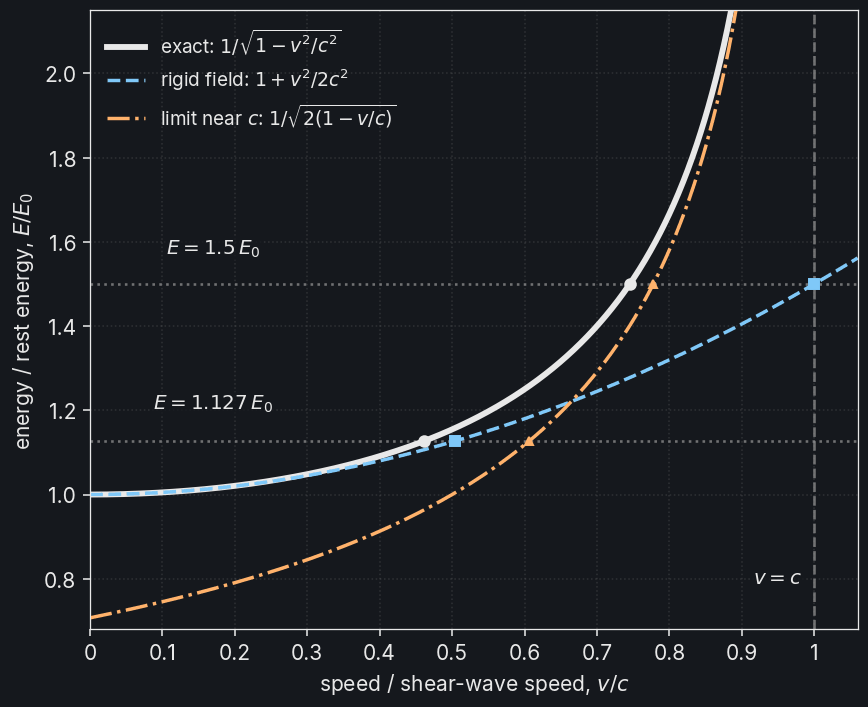

Hi Leilani,

For your screw dislocation at $1.5\,E_0$ (half as much energy again as at rest), use the white curve. Your speed, as a fraction of the shear-wave speed $c$, is directly below the white dot on the upper dotted line.

The other two formulas have their own uses:

- **Blue, for slow lines.** Up to about $0.3\,c$ it lies almost on the white curve, and the extra energy is simply kinetic. At your energy it would put the line at $c$ itself, because it leaves out how the strain field contracts as it moves.
- **Orange, close to $c$.** It gives a quick rule: halve the remaining gap to $c$, and the energy grows by $\sqrt2$. At your energy it is still about $0.03\,c$ too fast.

Be strict with blue when you turn energy into speed. On the lower dotted line its square sits about $0.04\,c$ to the right of the white dot, yet the curves there are only about $0.02\,E_0$ apart vertically. With a slope near one half, an energy error becomes a speed error twice as large.

All this assumes steady glide in a uniform elastic solid, so don't use it for a line that has only just started moving.

Best,
Tomasz